# Appendix A. The Ramberg–Snow bound on mixed-symmetry electron states

A current through a metal strip brings new electrons to atoms whose K shell is full. If such an electron and the two K electrons can form a state that is not antisymmetric, the newcomer can fall into the full shell and emit an X-ray photon of shifted energy. An upper limit on the number of these photons then limits the probability of such states. In the derivation below, $e>0$ is the elementary charge, $a_0$ the Bohr radius and $E_h$ the Hartree energy.

## A.1 Premises

**P1. Indistinguishability.** The state space of $n$ electrons is the full tensor product of $n$ one-electron spaces, spin included. Every observable, including the Hamiltonian $H$ with its coupling to radiation, commutes with every permutation $P$ of the electron labels. The symmetrisation postulate, which would restrict the states to antisymmetric ones, is not imposed.

**P2. Resident electrons.** Before the run, the electrons of the strip have relaxed to the lowest states that their permutation symmetry allows. Each atom met by the current has two K electrons in an antisymmetric state.

**P3. New electrons.** A constant current $I$ flows for a time $t$. Every electron that it brings in is new, meaning that it has not previously interacted with the electrons of the strip. Unless captured, it crosses the length $D$ of the strip within the run.

**P4. Symmetry parameter.** In an encounter with an atom, a new electron and the two K electrons are in a state of mixed symmetry with probability $\beta^2/2$. This statement defines $\beta^2/2$. Successive encounters involve different atoms and are independent trials.

**P5. Transport and capture.** Encounters occur along the electron's path as a Poisson process with mean free path $\mu$. A mixed-symmetry encounter ends, with probability $P_c$, in capture and emission of a $2p\to1s$ photon. We assume $P_c\ge P_0$, with the assumed value $P_0=1/10$.

**P6. Model atom.** The K electrons and the radiating electron move nonrelativistically around a fixed nucleus. The other electrons enter through an assumed screening constant $s$, which reduces the nuclear charge number $Z$ to $\zeta=Z-s$. The mutual repulsion of the electrons treated explicitly is taken to first order, and radiation is treated in the electric dipole approximation.

**P7. Detection.** Photons are emitted isotropically, from points spread uniformly through the thickness $d$ of the strip. For their escape the strip is a plane slab with attenuation length $\lambda$. From every emission point the detector accepts a cone of half-angle $\theta_0$ about the normal to one face. It registers an arriving photon with probability $\eta$ and has a Gaussian energy response of standard deviation $\sigma_E$.

**P8. Counting.** Counts are taken for equal times with the current on and off. They are independent Poisson variables with the same background mean, and they are treated in the Gaussian limit of large counts.

## A.2 Conservation of permutation symmetry

For three electrons let $P_{ij}$ exchange the labels $i$ and $j$, and let $C=P_{12}P_{23}$ be a cyclic permutation. Define

$$
S=\tfrac16\left(1+P_{12}+P_{13}+P_{23}+C+C^2\right),
$$

$$
A=\tfrac16\left(1-P_{12}-P_{13}-P_{23}+C+C^2\right),\qquad M=1-S-A. \tag{A1}
$$

Multiplication by a permutation rearranges the six terms of each sum, so $PS=SP=S$ and $PA=AP=\operatorname{sgn}(P)A$. It follows that $S^2=S$ and $A^2=A$. Since there are as many odd as even permutations, $SA=AS=0$. Both operators are Hermitian, because each permutation is unitary and has the same sign as its inverse. Hence $S$, $A$ and $M$ are mutually orthogonal projectors whose sum is the identity. Their ranges are called the symmetric, the antisymmetric and the mixed-symmetry sector.

Let $\Pi$ be any of the three projectors. It is a linear combination of permutations, so by P1 it commutes with $H$. The von Neumann equation for the density operator $\rho$ and the cyclic property of the trace give

$$
\frac{d}{dt}\operatorname{Tr}(\rho\Pi)=-\frac{i}{\hbar}\operatorname{Tr}\big([H,\rho]\,\Pi\big)=-\frac{i}{\hbar}\operatorname{Tr}\big(\rho\,[\Pi,H]\big)=0. \tag{A2}
$$

The weight of each sector is therefore conserved. Moreover, for two different projectors $\Pi$, $\Pi'$ and any observable $O$,

$$
\Pi'O\,\Pi=O\,\Pi'\Pi=0. \tag{A3}
$$

No observable connects two sectors, and $\rho$ may be replaced by the sum of its diagonal blocks $\Pi\rho\Pi$ without changing any expectation value. This is the superselection rule for permutation symmetry.

The proof of (A2) uses nothing about $\Pi$ except that it is a combination of permutations. It therefore holds for the antisymmetriser of any number of electrons, and a closed set of electrons that starts in an antisymmetric state stays antisymmetric. Resident electrons that are not in such a state have, by P2, already completed their downward transitions. The resident electrons thus supply no spontaneous transitions into full shells, whatever the value of $\beta^2/2$.

A new electron changes the set of electrons under consideration. The sector weights of the enlarged set are initial data that the previous relaxation of the strip has not tested, and P4 assigns them. This is why the signal is tied to the current.

## A.3 The transition into a full K shell

Label the K electrons 1 and 2 and the new electron 3. By P2 their state satisfies $P_{12}\psi=-\psi$, so that

$$
S\psi=SP_{12}\psi=-S\psi=0 .
$$

The symmetric sector is absent. By (A3) and P4 the state in an encounter can then be written

$$
\rho=\left(1-\frac{\beta^2}{2}\right)\rho_A+\frac{\beta^2}{2}\,\rho_M, \tag{A4}
$$

where $\rho_A$ and $\rho_M$ have unit trace and lie in the antisymmetric and the mixed sector. The symmetrisation postulate corresponds to $\beta^2=0$.

Consider three electrons in the same $1s$ orbital. Their spatial function is symmetric, so permutations act on the spin factor alone. In each of the eight product spin states at least two spins are equal. The exchange of those two labels leaves the state unchanged but reverses the sign of $A$, so $A$ annihilates the state. The antisymmetric sector therefore contains no $1s^3$ state, which is the exclusion principle for this shell.

The spin state

$$
\chi=\frac{1}{\sqrt2}\big(|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle\big) \tag{A5}
$$

obeys $P_{12}\chi=-\chi$, whence $S\chi=0$. Together with $A\chi=0$ this gives $M\chi=\chi$. The product of $\chi$ with any symmetric spatial function is thus a mixed-symmetry state, and the mixed sector does contain $1s^3$.

To treat the ordinary and the anomalous line together, let $n$ be the number of K electrons after the transition. The ordinary line has $n=2$ and a spin singlet. The anomalous line has $n=3$ and the spin state $\chi$ or its spin-reversed partner. With $\phi_s$ the $1s$ orbital and $\phi_p$ the $2p$ orbital along the $z$ axis, define

$$
\Phi_f=\prod_{j=1}^{n}\phi_s(\mathbf r_j),\qquad
\Phi_i=\frac{1}{\sqrt n}\sum_{k=1}^{n}\phi_p(\mathbf r_k)\prod_{j\ne k}\phi_s(\mathbf r_j). \tag{A6}
$$

The dipole operator is proportional to $\sum_j z_j$, which is symmetric and does not act on spin. Applied to $\Phi_f$ it gives a symmetric function. It therefore connects $\Phi_f$ with the symmetric part of an initial spatial function, and in the configuration $1s^{n-1}2p$ that part is $\Phi_i$.

With lengths in units of $a_0/\zeta$, the hydrogenic radial functions are

$$
R_{1s}=2e^{-r},\qquad R_{2p}=\frac{r\,e^{-r/2}}{2\sqrt6}. \tag{A7}
$$

Each of the $n$ terms of $\Phi_i$ contributes the same one-electron matrix element, whose angular integral is $1/\sqrt3$. Hence

$$
\Big\langle\Phi_f\Big|\sum_j z_j\Big|\Phi_i\Big\rangle
=\sqrt{\frac n3}\int_0^\infty R_{1s}R_{2p}\,r^3\,dr
=\sqrt n\;\frac{128\sqrt2}{243}. \tag{A8}
$$

This does not vanish for $n=3$. Within the mixed sector, $1s^2\,2p\to1s^3$ is an allowed dipole transition. The parameter $\beta^2/2$ enters through the weight of the sector in (A4) and is absent from the matrix element.

## A.4 Energy of the anomalous line

Without repulsion, the $2p$ and $1s$ levels differ by $\left(\tfrac12-\tfrac18\right)\zeta^2E_h=\tfrac38\zeta^2E_h$. The repulsion conserves parity, orbital angular momentum and spatial permutation symmetry, so it does not mix $\Phi_i$ with the other states of the same unperturbed energy. The first-order corrections are therefore expectation values in the states (A6). They involve three Coulomb integrals, which we express in units of $\zeta E_h$.

By Gauss's law, the repulsion energy between a $1s$ charge cloud and an electron at radius $r$ is

$$
V(r)=\frac1r\int_0^r R_{1s}^2\,r'^2\,dr'+\int_r^\infty R_{1s}^2\,r'\,dr'
=\frac{1-(1+r)e^{-2r}}{r}.
$$

Using $\int_0^\infty r^m e^{-ar}dr=m!/a^{m+1}$, we obtain the two direct integrals

$$
J_{ss}=\int_0^\infty R_{1s}^2\,V\,r^2dr=1-\frac38=\frac58,
$$

$$
J_{sp}=\int_0^\infty R_{2p}^2\,V\,r^2dr=\frac1{24}\left(3!-\frac{3!}{3^4}-\frac{4!}{3^5}\right)=\frac{59}{243}. \tag{A9}
$$

In the exchange integral, the angular integrations select the dipole term $r_</r_>^2$ of the multipole expansion of $1/|\mathbf r-\mathbf r'|$ and supply a factor $1/3$. Here $r_<$ and $r_>$ are the smaller and the larger of the two radii. The regions $r<r'$ and $r>r'$ contribute equally, and $R_{1s}R_{2p}=re^{-3r/2}/\sqrt6$, so

$$
K_{sp}=\frac19\int_0^\infty dr\,r^4e^{-3r/2}\int_r^\infty dr'\,r'e^{-3r'/2}
=\frac19\int_0^\infty\left(\frac{2r^5}{3}+\frac{4r^4}{9}\right)e^{-3r}dr=\frac{112}{6561}. \tag{A10}
$$

In $\Phi_f$ each of the $n(n-1)/2$ pairs contributes $J_{ss}$. In $\Phi_i$ each diagonal term contains $(n-1)(n-2)/2$ pairs of $1s$ electrons and $n-1$ pairs of one $1s$ and one $2p$ electron. There are also $n(n-1)$ cross terms, each equal to $K_{sp}/n$. The repulsion energies are thus

$$
U_f=\frac{n(n-1)}2J_{ss},\qquad
U_i=\frac{(n-1)(n-2)}2J_{ss}+(n-1)\left(J_{sp}+K_{sp}\right).
$$

Their difference is $U_i-U_f=-(n-1)\kappa$, where $\kappa=J_{ss}-J_{sp}-K_{sp}$ has the value 0.365. The photon energy is

$$
E_n=\left[\tfrac38\zeta^2-(n-1)\kappa\zeta\right]E_h . \tag{A11}
$$

The anomalous line $E_3$ lies below the ordinary line $E_2$ by

$$
\Delta E=E_2-E_3=\kappa\,\zeta\,E_h . \tag{A12}
$$

The shift is downward because the additional K electron repels the radiating electron more strongly in the final $1s$ orbital than in the initial $2p$ orbital.

## A.5 Number of emitted photons

By P3 the number of new electrons is the transported charge divided by $e$:

$$
N_{\rm new}=\frac{It}{e}. \tag{A13}
$$

An electron that crosses the strip covers a path at least as long as $D$, however often it is deflected. Counting the encounters on the first length $D$ of its path therefore gives a lower limit on its probability of capture. By P5 the number $k$ of these encounters has a Poisson distribution with mean

$$
N_{\rm int}=\frac{D}{\mu}. \tag{A14}
$$

A single encounter yields the anomalous photon with probability $p=(\beta^2/2)P_c$, the product of the probability of mixed symmetry and the conditional probability of capture with emission. By the independence in P4, the electron passes $k$ encounters without this outcome with probability $(1-p)^k$. Averaging the complementary probability over $k$ and summing the exponential series gives

$$
\sum_{k=0}^\infty e^{-N_{\rm int}}\frac{N_{\rm int}^k}{k!}\left[1-(1-p)^k\right]
=1-e^{-N_{\rm int}}e^{(1-p)N_{\rm int}}=1-e^{-pN_{\rm int}} . \tag{A15}
$$

This expression increases with $p$, so replacing $P_c$ by $P_0$ cannot raise it. Captures on the remainder of the path can add photons but cannot remove any. The mean number $N_\gamma$ of anomalous photons consequently satisfies

$$
N_\gamma\ge N_{\rm new}\left(1-e^{-x}\right),\qquad x=\frac{\beta^2}{2}\,N_{\rm int}P_0 . \tag{A16}
$$

## A.6 Detection efficiency

Let a photon start at depth $y$ below the face that looks towards the detector, at an angle $\theta$ to the normal, and put $u=\cos\theta$. It travels a distance $y/u$ in the metal and escapes with probability $e^{-y/(\lambda u)}$. For isotropic emission the probability of the interval $du$ is $du/2$. With $u_0=\cos\theta_0$ and $\tau=d/\lambda$, the probability of escaping into the accepted cone is

$$
f_{\rm esc}=\frac12\int_{u_0}^1du\,\frac1d\int_0^d e^{-y/(\lambda u)}dy
=\frac1{2\tau}\int_{u_0}^1u\left(1-e^{-\tau/u}\right)du .
$$

Introduce the exponential integral $\mathcal E_3(a)=\int_1^\infty v^{-3}e^{-av}dv$. The substitution $u=b/v$ shows that $\int_0^b u\,e^{-\tau/u}du=b^2\mathcal E_3(\tau/b)$. Taking the difference of the cases $b=1$ and $b=u_0$ gives

$$
f_{\rm esc}=\frac1{2\tau}\left[\frac{1-u_0^2}{2}-\mathcal E_3(\tau)+u_0^2\,\mathcal E_3\!\left(\frac{\tau}{u_0}\right)\right]. \tag{A17}
$$

Counts are accepted in the energy window from $E_3-w$ to $E_3+w$. Integrating the Gaussian response over this window gives the accepted fractions of the anomalous and the ordinary line:

$$
f_{\rm win}=\operatorname{erf}\frac{w}{\sqrt2\,\sigma_E},\qquad
f_{\rm ord}=\frac12\left[\operatorname{erfc}\frac{\Delta E-w}{\sqrt2\,\sigma_E}-\operatorname{erfc}\frac{\Delta E+w}{\sqrt2\,\sigma_E}\right]. \tag{A18}
$$

Ordinary photons that fall in the window belong to the background of P8. An anomalous photon is counted if it escapes into the cone, is registered and falls in the window. The overall efficiency is the product of these successive conditional probabilities:

$$
\varepsilon=f_{\rm esc}\,\eta\,f_{\rm win}. \tag{A19}
$$

## A.7 The bound

The mean number of counted anomalous photons is $N_X=\varepsilon N_\gamma$. Integrating the inequality $e^{-x'}\ge1-x'$ from $0$ to $x$ gives $1-e^{-x}\ge x(1-x/2)$, and (A16) becomes

$$
N_X\ge\varepsilon N_{\rm new}\left(1-e^{-x}\right)\ge\frac{\beta^2}{2}\,N_{\rm new}N_{\rm int}P_0\,\varepsilon\left(1-\frac x2\right). \tag{A20}
$$

To first order in $x$ this is the Ramberg–Snow inequality,

$$
N_X\ge\frac{\beta^2}{2}\,\frac{It}{e}\,\frac{D}{\mu}\,P_0\,\varepsilon . \tag{A21}
$$

An upper limit on $N_X$ follows from the two counts $n_{\rm on}$ and $n_{\rm off}$. By P8 their means are $B+N_X$ and $B$, where $B$ is the background. The difference $\Delta n=n_{\rm on}-n_{\rm off}$ has mean $N_X$. Variances of independent variables add, so its variance is $2B+N_X$, which in the limit of large counts we take as $\sigma_n^2=n_{\rm on}+n_{\rm off}$.

A Gaussian variable exceeds its mean minus $m$ standard deviations with probability $\tfrac12\left[1+\operatorname{erf}(m/\sqrt2)\right]$. At that confidence level,

$$
N_X\le N_{\rm up}=\Delta n+m\,\sigma_n . \tag{A22}
$$

Put $\xi=N_{\rm up}/(\varepsilon N_{\rm new})$ and suppose $0<\xi<1$. The first inequality in (A20), combined with (A22), gives $1-e^{-x}\le\xi$. Solving for $x$,

$$
x\le-\ln(1-\xi)=\int_0^\xi\frac{d\xi'}{1-\xi'}\le\frac{\xi}{1-\xi},
$$

where the last step replaces the integrand by its largest value. Inserting the definition of $x$ yields the bound

$$
\boxed{\;\frac{\beta^2}{2}\le\frac{1}{1-\xi}\;\frac{N_{\rm up}}{N_{\rm new}N_{\rm int}P_0\,\varepsilon}
=\frac{1}{1-\xi}\;\frac{e\,\mu\,N_{\rm up}}{I\,t\,D\,P_0\,\varepsilon}\;} \tag{A23}
$$

It holds under P1–P8, with at least the confidence level of (A22). Dropping the factor $1/(1-\xi)$ lowers the right side by the fraction $\xi$ and gives the result of inverting (A21) directly.

The factor $N_{\rm int}$ rests on the independence of the encounters. If P4 is replaced by a single trial per electron, (A15) is replaced by $p$, and the bound becomes $\beta^2/2\le\xi/P_0$. To first order in $\xi$ this limit is larger by the factor $N_{\rm int}$.

## A.8 Numerical illustration

Take a model of a copper strip, with $Z$ = 29, that carries 40 A for 5.2 × 10⁶ s (two months) and is then observed for the same time without current. The material and detector parameters in the table are assumed and the two counts are made-up readings, so the line energies and the bound are those of the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Strip length | $D$ | 10 cm | given |
| Strip thickness | $d$ | 0.05 mm | given |
| Screening constant | $s$ | 0.5 | assumed |
| Electron mean free path | $\mu$ | 40 nm | assumed |
| Lower limit on capture probability | $P_0$ | 0.1 | assumed |
| X-ray attenuation length | $\lambda$ | 0.02 mm | assumed |
| Cosine of acceptance half-angle | $u_0$ | 0.9 | assumed |
| Registration probability | $\eta$ | 0.5 | assumed |
| Energy resolution | $\sigma_E$ | 60 eV | assumed |
| Half-width of window | $w$ | 120 eV | given |
| Counts with current | $n_{\rm on}$ | 40100 | made-up reading |
| Counts without current | $n_{\rm off}$ | 40000 | made-up reading |

With $\zeta$ = 28.5, equation (A11) puts the ordinary line at 8.01 keV and the anomalous line at 7.72 keV. The separation of 283 eV exceeds the half-width of the window. By (A18) the window accepts a fraction 0.954 of the anomalous line and a fraction 0.0033 of the ordinary line.

The probability density of the registered photon energy is plotted for the anomalous and the ordinary line, each normalised to unit area, at the resolution $\sigma_E$ = 60 eV. The window of half-width $w$ = 120 eV, marked by the vertical lines, contains most of the anomalous line. The ordinary line is centred 4.7 standard deviations above $E_3$, so only its low-energy tail reaches into the window.

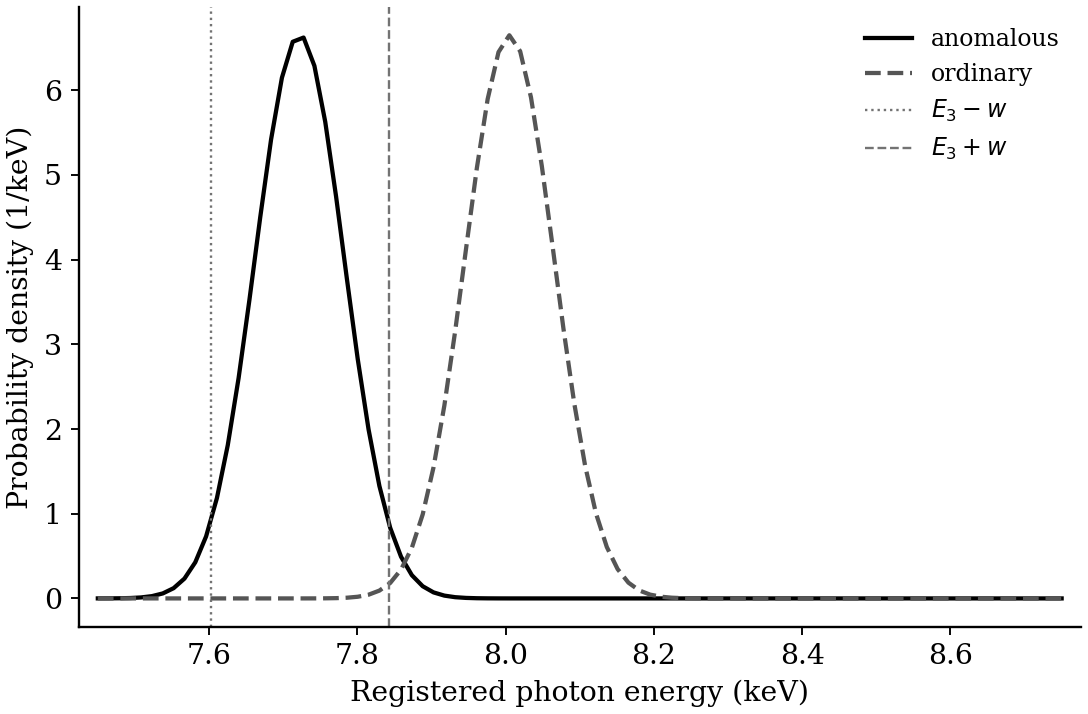

The strip has $\tau$ = 2.5, for which (A17) gives $f_{\rm esc}$ = 0.0176. The overall efficiency (A19) is $\varepsilon$ = 0.00841.

The current supplies $N_{\rm new}$ = 1.30 × 10²⁷ electrons, and the mean number of encounters counted for each is $N_{\rm int}$ = 2.50 × 10⁶. The coefficient of $\beta^2/2$ in (A21) is then $N_{\rm new}N_{\rm int}P_0\varepsilon$ = 2.73 × 10³⁰.

The readings give $\Delta n$ = 100 and $\sigma_n$ = 283. The excess is less than one standard deviation, so the search is null. With $m$ = 3, corresponding to a confidence level of 99.87 per cent, (A22) gives $N_{\rm up}$ = 949. Then $\xi$ = 8.7 × 10⁻²³, and the factor $1/(1-\xi)$ does not affect the figures quoted.

At this confidence level, (A23) limits the probability of a mixed-symmetry state per encounter in the model strip to

$\beta^2/2\le$ 3.5 × 10⁻²⁸.